# Doublet splitting and the barycentre rule: limits and scaling

## Premises and notation

One electron with kinetic energy $p^2/2m_e$ moves in a fixed semilocal pseudopotential, which has one radial potential $V_{l\pm1/2}(r)$ for each $j=l\pm\frac12$, with $l\ge1$. Angular momenta are in units of $\hbar$. The eigenvalues of $\mathbf L\cdot\mathbf s=\frac12[j(j+1)-l(l+1)-\frac34]$ and the normalised $(2j+1)$ weights are

$$\lambda_+=\frac l2,\qquad \lambda_-=-\frac{l+1}2,\qquad w_+=\frac{l+1}{2l+1},\qquad w_-=\frac{l}{2l+1}.$$

The averaged potential and the spin–orbit potential are defined by

$$\bar V_l=w_+V_{l+1/2}+w_-V_{l-1/2},\qquad W\equiv V^{\rm so}_l=\frac{2}{2l+1}\left(V_{l+1/2}-V_{l-1/2}\right),$$

so that $V_{l\pm1/2}=\bar V_l+\lambda_\pm W$.

Let $H_0$ be the radial Hamiltonian with $\bar V_l$, and let $|n\,l\rangle$ and $\varepsilon_n$ be its eigenstates and eigenvalues. The channel contains no core level, so the valence state $|0\,l\rangle$ is its lowest state and has a nodeless radial function $u_0$. This level is taken to be isolated. The potential $W$ is not constant and is bounded relative to $H_0$.

Let $E(\lambda)$ be the bottom of the spectrum of $H_0+\lambda W$. The doublet levels are $\varepsilon_\pm=E(\lambda_\pm)$. The splitting and the depression of the barycentre are

$$\Delta=\varepsilon_+-\varepsilon_-,\qquad \delta=\varepsilon_0-(w_+\varepsilon_++w_-\varepsilon_-).$$

The barycentre rule is the statement $\delta=0$.

## Problem 1. Weak coupling

*Find $\Delta$ and $\delta$ to leading order in $W$, each with its first correction. Express $\delta$ through $\Delta$.*

**Solution.** Non-degenerate perturbation theory gives

$$E(\lambda)=\varepsilon_0+\lambda\zeta-\lambda^2S+\lambda^3T+O(W^4),$$

$$\zeta=\langle0\,l|W|0\,l\rangle,\qquad S=\sum_{n\ne0}\frac{|\langle n\,l|W|0\,l\rangle|^2}{\varepsilon_n-\varepsilon_0},\qquad T=\langle u_1|W-\zeta|u_1\rangle .$$

The sum includes the continuum. The function $u_1$ is the first-order change of $u_0$ per unit $\lambda$, taken orthogonal to $u_0$.

The splitting needs the differences

$$\lambda_+-\lambda_-=l+\tfrac12,\qquad \lambda_+^2-\lambda_-^2=-\tfrac12\left(l+\tfrac12\right),$$

and the barycentre needs the weighted moments

$$\sum_\pm w_\pm\lambda_\pm=0,\qquad \sum_\pm w_\pm\lambda_\pm^2=\frac{l(l+1)}4,\qquad \sum_\pm w_\pm\lambda_\pm^3=-\frac{l(l+1)}8 .$$

Therefore

$$\Delta=\left(l+\tfrac12\right)\left[\zeta+\tfrac12S+O(W^3)\right],\tag{1}$$

$$\delta=\frac{l(l+1)}4\left[S+\tfrac12T+O(W^4)\right].\tag{2}$$

To first order the splitting is $(l+\frac12)\langle V^{\rm so}_l\rangle$, and the barycentre rule holds because the first moment vanishes. At second order the rule fails. Every denominator in $S$ is positive, and $Wu_0$ is not proportional to $u_0$, so $S>0$: the weighted mean lies below $\varepsilon_0$ by $l(l+1)S/4$. This sign argument uses the premise that the level is the lowest of its channel.

For $\zeta\ne0$ define the energy

$$D=\zeta^2/S,$$

which is unchanged when $W$ is multiplied by a constant. The relative correction to the splitting in (1) is then $\zeta/2D$. Eliminating the leading $\zeta^2$ between (1) and (2) gives the quadratic law

$$\delta=\frac{l(l+1)}{(2l+1)^2}\,\frac{\Delta^2}{D}\left[1+\frac{T}{2S}-\frac{\zeta}{D}+O(W^2)\right].\tag{3}$$

The prefactor equals $\frac14[1-(2l+1)^{-2}]$. It rises from $2/9$ at $l=1$ towards $1/4$ at large $l$.

## Problem 2. Bounds at any coupling

*Show that $\delta\ge0$ at any strength of $W$. For $W\ge0$, find an upper bound and the splitting at which the quadratic law reaches it.*

**Solution.** By the variational principle, $E(\lambda)$ is the infimum over normalised $u$ of $\langle u|H_0|u\rangle+\lambda\langle u|W|u\rangle$. An infimum of linear functions is concave. Since the weighted mean of $\lambda_\pm$ is zero, Jensen's inequality gives $w_+\varepsilon_++w_-\varepsilon_-\le E(0)$, that is, $\delta\ge0$.

The weighted mean can be written as $\varepsilon_+-w_-\Delta$, so

$$\delta=\frac{l}{2l+1}\,\Delta-(\varepsilon_+-\varepsilon_0).\tag{4}$$

For $W\ge0$ the function $E(\lambda)$ is non-decreasing, so $\varepsilon_+\ge\varepsilon_0$. Using $u_0$ as a trial function gives $\varepsilon_+\le\varepsilon_0+l\zeta/2$. Hence

$$0\le\frac{l}{2l+1}\,\Delta-\delta\le\frac{l\zeta}{2}.\tag{5}$$

The depression thus has a ceiling that is linear in $\Delta$. Define the crossover splitting as the point where the leading term of (3) meets this ceiling:

$$\Delta_\times=\frac{2l+1}{l+1}\,D=\left(2-\frac1{l+1}\right)D.\tag{6}$$

It is $3D/2$ for $l=1$ and tends to $2D$ at large $l$. For $\Delta>\Delta_\times$ the leading term of (3) would violate (5).

## Problem 3. Dimensional analysis

*Take the model*

$$\bar V_l=-\frac{ZE_ha_0}{r},\qquad W=g\,\frac{ZE_ha_0}{r}\,e^{-r/b},\qquad g>0,$$

*where $E_h$ is the hartree, $a_0$ the Bohr radius, $Z$ the core charge and $b$ the range of the spin–orbit potential. Identify the independent parameters and find $\zeta$.*

**Solution.** The kinetic and Coulomb terms fix one length, $a_0/Z$, and one energy, $Z^2E_h$. With $x=Zr/a_0$ and $\rho=Zb/a_0$,

$$\frac{H_0+\lambda W}{Z^2E_h}=-\frac12\frac{d^2}{dx^2}+\frac{l(l+1)}{2x^2}-\frac1x+\lambda g\,\frac{e^{-x/\rho}}{x}.$$

Three pure numbers remain: $l$, the strength $g$ and the range $\rho$. At fixed values of these, both $\Delta$ and $\delta$ scale as $Z^2$. From here on, energies are in units of $Z^2E_h$ unless a unit is shown.

Since $\zeta\propto g$ and $S\propto g^2$, the energy $D$ is a function of $l$ and $\rho$. Dimensional analysis leaves this function open.

With $\nu=l+1$, the lowest state has

$$\varepsilon_0=-\frac1{2\nu^2},\qquad u_0^2=Nx^{2\nu}e^{-2x/\nu},\qquad N=\frac{(2/\nu)^{2\nu+1}}{(2\nu)!}.$$

Integrating $u_0^2W$ gives

$$\zeta=\frac{g}{\nu^2}\left(1+\frac{\nu}{2\rho}\right)^{-2\nu}.\tag{7}$$

At short range $\zeta\propto g\rho^{2l+2}$. At long range $\zeta=(g/\nu^2)[1-\nu^2/\rho+O(\rho^{-2})]$.

## Problem 4. Short and long range

*Reduce $S$ to a single integral and find the two limits of $D$ for any $l$. For $l=1$, find $D$ in closed form, the leading corrections and the crossover.*

**Solution.** Write $u_1=fu_0$. The first-order equation $(H_0-\varepsilon_0)u_1=-(W-\zeta)u_0$ becomes $(u_0^2f')'=2u_0^2(W-\zeta)$. One integration gives

$$u_0^2f'=2F,\qquad F(x)=\int_0^xu_0^2\,(W-\zeta)\,dx' .$$

The function $F$ vanishes at the origin and decays exponentially at infinity. The second-order coefficient is $-S=\int_0^\infty F'f\,dx$, and integration by parts yields

$$S=2\int_0^\infty\frac{F^2}{u_0^2}\,dx .$$

For a positive integer $a$, introduce the regularised incomplete gamma function

$$P(a,y)=\int_0^y\frac{t^{a-1}e^{-t}}{(a-1)!}\,dt=1-e^{-y}\sum_{k=0}^{a-1}\frac{y^k}{k!}.$$

Both parts of $F$ are of this form, and

$$\frac1D=2\int_0^\infty\frac{\left[P\!\left(2\nu,\frac{2x}{\nu}+\frac x\rho\right)-P\!\left(2\nu+1,\frac{2x}{\nu}\right)\right]^2}{u_0^2}\,dx .\tag{8}$$

$P$ increases with its second argument and decreases with its first. The bracket is therefore positive and grows as $\rho$ falls, so $D$ increases monotonically with $\rho$. At a given small splitting, a shorter range produces a larger depression.

**Long range.** Expand $W=g[1/x-1/\rho+O(\rho^{-2})]$. The first term changes the core charge by the factor $1-\lambda g$, which gives $E=-(1-\lambda g)^2/2\nu^2$ and $S=g^2/2\nu^2$. The constant second term changes $\zeta$ but leaves $S$ unchanged. Hence

$$D=\frac{2}{\nu^2}\left[1-\frac{2\nu^2}{\rho}+O(\rho^{-2})\right].\tag{9}$$

The correction is small for $\rho\gg2(l+1)^2$, so this regime moves outwards as $l$ grows.

**Short range.** Put $x=\rho y$ in (8) and let $\rho\to0$. The bracket tends to $P(2\nu,y)$, and $u_0^2$ behaves as $N(\rho y)^{2\nu}$. Integration by parts gives

$$\int_0^\infty\frac{P(2\nu,y)^2}{y^{2\nu}}\,dy=\frac{2}{(2\nu-1)(2\nu-1)!}\int_0^\infty P(2\nu,y)\,e^{-y}dy=\frac{2^{1-2\nu}}{(2\nu-1)(2\nu-1)!}.$$

Inserting $N$,

$$D\simeq\frac{2l+1}{(l+1)^3}\left(\frac{4\rho}{l+1}\right)^{2l+1}.\tag{10}$$

Thus $D$ vanishes as $\rho^{2l+1}$, although the level spacings of $H_0$ do not depend on $\rho$.

**Closed form for $l=1$.** With $q=1+1/\rho$, equations (7) and (8) read

$$\zeta=\frac{g}{4q^4},\qquad \frac1D=48\int_0^\infty\left[P(4,qx)-P(5,x)\right]^2\frac{e^x}{x^4}\,dx .$$

The integrand is a sum of powers of $x$ times $e^{-\beta x}$, with $\beta=1$, $q$ or $2q-1$. Integrate each term from a small lower limit $x_0$. The poles in $x_0$, and the terms in $\ln x_0$ plus Euler's constant, cancel in the sum because the integrand is regular. For $m\ge0$, a power $x^m$ contributes $m!/\beta^{m+1}$. A power $x^{-m-1}$ contributes $(-\beta)^m(\sum_{k=1}^m k^{-1}-\ln\beta)/m!$. Collecting the terms,

$$\frac1D=\frac{10}3-\frac{16}q-8q^2-16q^3+\frac{28q^4}{2q-1}+\frac{8q^5}{(2q-1)^2}+\frac{8q^6}{3(2q-1)^3}+8\ln\frac{q^2}{2q-1}.\tag{11}$$

For large $q$ this is $q^3/3+3q^2/2+O(q)$. Near $q=1$ it is $2+16(q-1)+O((q-1)^2)$. Therefore

$$D=3\rho^3\left[1-\tfrac{15}2\rho+O(\rho^2)\right],\qquad D=\frac12\left[1-\frac8\rho+O(\rho^{-2})\right]\tag{12}$$

at short and long range respectively, in agreement with (10) and (9). In ordinary units the leading terms are $3Z^5E_h(b/a_0)^3$ and $Z^2E_h/2$.

The two corrections reach unit size at $\rho=2/15$ and at $\rho=8$, and these values delimit the crossover region. The slope $d\ln D/d\ln\rho$ tends to 3 at short range and to 0 at long range. By (11) it takes the midway value $3/2$ at $\rho$ = 0.289.

## Problem 5. Strong coupling

*For $l=1$, find $\Delta$ and $\delta$ at large $g$ and locate the crossover in $g$. Solve the case $\rho=\infty$ for all $g$.*

**Solution.** Here $\lambda_-=-1$, so the lower level sees the potential

$$-\frac1x-g\,\frac{e^{-x/\rho}}x=-\frac{1+g}{x}+\frac g\rho-\frac{gx}{2\rho^2}+\dots$$

The first term binds a hydrogenic state with $\langle x\rangle=5/(1+g)$. At fixed $\rho$ and large $g$ this radius is small compared with $\rho$, and the remaining terms are perturbations:

$$\varepsilon_-=-\frac{(1+g)^2}{8}+\frac g\rho-\frac{5g}{2(1+g)\rho^2}+O(g^{-1}).$$

The upper level stays in the interval $-\frac18\le\varepsilon_+\le0$, because $W$ is positive and the potential vanishes at infinity. With (4),

$$\Delta=\frac{g^2}8\left[1+\frac2g-\frac8{g\rho}+O(g^{-2})\right],\qquad 0\le\frac13-\frac\delta\Delta\le\frac1{8\Delta}.\tag{13}$$

The splitting changes from linear to quadratic growth in $g$. The ratio $\delta/\Delta$ changes from $2\Delta/9D$ to the constant $1/3$.

The corrections in (13) are small when both $g\gg2$ and $g\gg8/\rho$. On the weak side, (7) and (12) show that the parameter $\zeta/D$ tends to $g/2$ at long range and to $g\rho/12$ at short range. Both sides thus place the crossover at $g$ of order 1 for long range and at $g$ of order $1/\rho$ for short range.

For $\rho=\infty$ the two channels are Coulomb problems with charges $1-g/2$ and $1+g$. For $g<2$,

$$\Delta=\frac{3g}8\left(1+\frac g4\right),\qquad \delta=\frac{g^2}{16}=\frac49\,\frac{\Delta^2}{(1+g/4)^2},$$

so the series (1) and (2) terminate at second order. For $g\ge2$ the upper channel has no bound state and its spectrum starts at zero. Then $\Delta=(1+g)^2/8$ and $\delta=\Delta/3-1/8$. The two branches join at $\Delta=9/8$, while (6) gives $\Delta_\times=3/4$.

## Problem 6. Vanishing range at fixed splitting

*For $l=1$, let $\rho\to0$ while $g$ is adjusted to keep $\Delta$ fixed. The leading term of (3) then diverges as $\rho^{-3}$. Find the true limit of $\delta$ and the crossover range.*

**Solution.** The splitting rises continuously from zero to infinity with $g$, so the adjustment is possible at every $\rho$. A trial function with $u^2\propto x^4e^{-kx}$ gives

$$\varepsilon_-\le\frac{k^2}8-\frac k4-\frac{gk^5}{4(k+1/\rho)^4}.$$

The choice $k=3/\rho$ turns this into

$$\varepsilon_-\le-\frac3{4\rho}+\frac9{8\rho^2}\left(1-\frac{27}{128}\,g\rho\right).$$

If $g\rho\ge128/27$, it follows that $\Delta\ge\varepsilon_0-\varepsilon_-\ge3/(4\rho)-1/8$. A fixed $\Delta$ is smaller than this bound once $\rho$ is small enough, and then $g\rho<128/27$. Equation (7) gives $\zeta<g\rho^4/4<\frac{32}{27}\rho^3$, and (5) becomes

$$0\le\frac\Delta3-\delta<\frac{16}{27}\,\rho^3 .\tag{14}$$

Hence $\delta\to\Delta/3$, however small the splitting is. In this limit the upper level coincides with $\varepsilon_0$, and the lower level carries the whole splitting.

The crossover range $\rho_c$ is defined by $\Delta=\Delta_\times$, that is, $D(\rho_c)=2\Delta/3$. For small $\Delta$, inverting the short-range form in (12) gives

$$\rho_c=\rho_1\left[1+\tfrac52\rho_1+O(\rho_1^2)\right],\qquad \rho_1=\left(\frac{2\Delta}9\right)^{1/3}.\tag{15}$$

## Problem 7. A sodium-like 3p doublet

*Let the lowest p level of the model stand for the 3p level of a sodium-like atom. Assume $Z$ = 1, a range $\rho$ = 0.25 and a splitting $\Delta/hc$ = 17 cm$^{-1}$. All results below belong to this model. (a) Find $\zeta$, $g$ and $\delta$. (b) Vary the range at fixed splitting. (c) Check the results by diagonalisation and follow the crossover in $g$.*

**Solution (a).** In scaled units $\Delta$ = 7.75 × 10⁻⁵. Equation (11) gives $D$ = 0.00844, or $D/hc$ = 1850 cm$^{-1}$. To leading order the coupling parameter is $\zeta/D=2\Delta/3D$ = 0.00612.

Inverting (1) to second order,

$$\zeta=\frac{2\Delta}3\left(1-\frac{\Delta}{3D}\right).$$

The first-order value of $\zeta/hc$ is 11.33 cm$^{-1}$, and the corrected value is 11.30 cm$^{-1}$. The corrected value gives $g=4q^4\zeta$ = 0.129.

The leading term of (3), $\delta=2\Delta^2/9D$, gives

$\delta/hc$ = **0.0347 cm$^{-1}$**,

which is the fraction 0.00204 of the splitting. By (4), the $j=\frac32$ level lies 5.632 cm$^{-1}$ above $\varepsilon_0$ and the $j=\frac12$ level lies 11.37 cm$^{-1}$ below it. The barycentre rule would give 5.667 and 11.33 cm$^{-1}$.

The crossover splitting is $\Delta_\times/hc$ = 2780 cm$^{-1}$, which is 163 times the assumed splitting. The distance to the next p level is $\frac18-\frac1{18}=\frac5{72}$. Using this distance in place of $D$ would underestimate $\delta$ by a factor of 8.23.

**Solution (b).** Equation (11) and the leading term of (3) give, at the same splitting:

| $\rho$ | $D/hc$ (cm$^{-1}$) | $2\Delta/3D$ | $\delta/hc$ (cm$^{-1}$) |
|---|---|---|---|
| 0.1 | 311 | 0.0364 | 0.206 |
| 0.25 | 1850 | 0.00612 | 0.0347 |
| 1 | 1.01 × 10⁴ | 0.00112 | 0.00636 |
| 4 | 3.35 × 10⁴ | 3.38 × 10⁻⁴ | 0.00192 |
| $\infty$ | 1.10 × 10⁵ | 1.03 × 10⁻⁴ | 5.85 × 10⁻⁴ |

Solving $D(\rho_c)=2\Delta/3$ with (11) gives $\rho_c$ = 0.0277, and the expansion (15) gives 0.0275. For $\rho\to0$, equation (14) gives $\delta/hc\to$ 5.67 cm$^{-1}$. The two limits of the range differ in $\delta$ by a factor of 9680, so the splitting by itself does not determine the depression.

**Solution (c).** Apply the Rayleigh–Ritz method with the 16 functions $x^2e^{-\alpha_ix}$, where $\alpha_i=\frac12(\frac32)^{i-3}$ and $i=0,\dots,15$. The function with $i=3$ is proportional to $u_0$. With $\sigma=\alpha_i+\alpha_k$, the overlap and Hamiltonian matrices are

$$O_{ik}=\frac{24}{\sigma^5},\qquad H_{ik}=\frac{12\alpha_i\alpha_k}{\sigma^5}-\frac6{\sigma^4}+\frac{6\lambda g}{(\sigma+1/\rho)^4}.$$

The lowest generalised eigenvalues for $\lambda=\frac12$ and $\lambda=-1$ give $\varepsilon_+$ and $\varepsilon_-$. With the $g$ of part (a), the result is $\Delta/hc$ = 17.00 cm$^{-1}$ and $\delta/hc$ = 0.0346 cm$^{-1}$. This depression agrees with the quadratic law to within 1%.

Raising $g$ at $\rho$ = 0.25, where $\Delta_\times$ = 0.0127 in scaled units, gives:

| $g$ | $\Delta/\Delta_\times$ | $\delta/\Delta$, diagonalisation | $2\Delta/9D$, quadratic law |
|---|---|---|---|
| 1 | 0.0487 | 0.0159 | 0.0162 |
| 5 | 0.284 | 0.0838 | 0.0947 |
| 10 | 0.904 | 0.190 | 0.301 |
| 14 | 7.99 | 0.312 | 2.66 |
| 20 | 399 | 0.333 | 133 |

In the first row the quadratic law holds to within 10%. The splitting passes $\Delta_\times$ between $g$ = 5 and $g$ = 20. In the last row the quadratic law exceeds the ceiling (5), and the computed $\delta/\Delta$ is within 1% of its limit $1/3$.

The strength $g$ varies continuously in the figure, which compares $\delta/\Delta$ from diagonalisation with the quadratic law $2\Delta/9D$, evaluated with the computed splitting, at $l=1$ and $\rho$ = 0.25. The two curves agree at weak coupling and separate as $g$ grows. The quadratic law crosses the ceiling $1/3$ where $\Delta=\Delta_\times$, slightly above $g$ = 10, whereas the computed ratio levels off and approaches the ceiling from below.

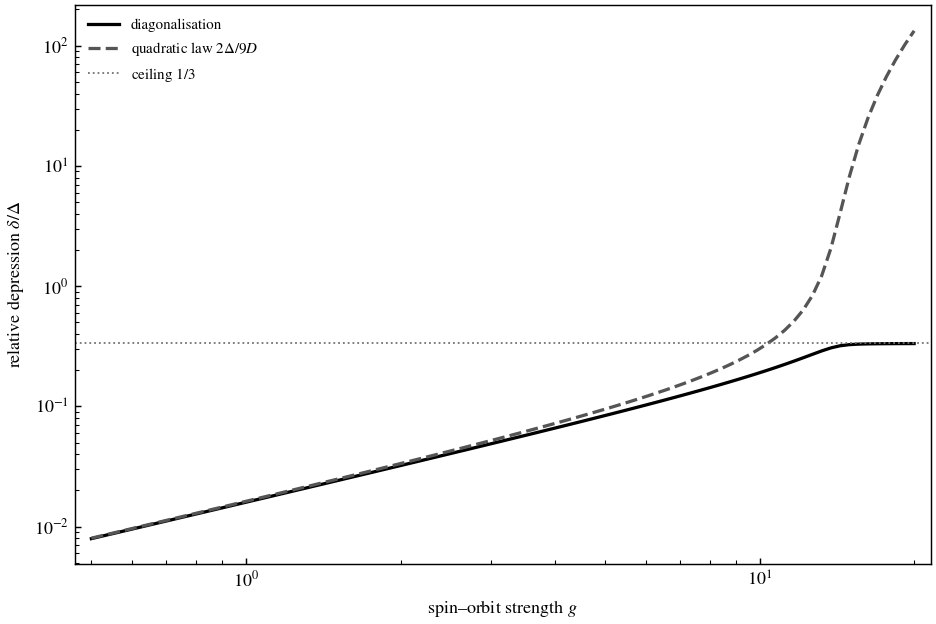

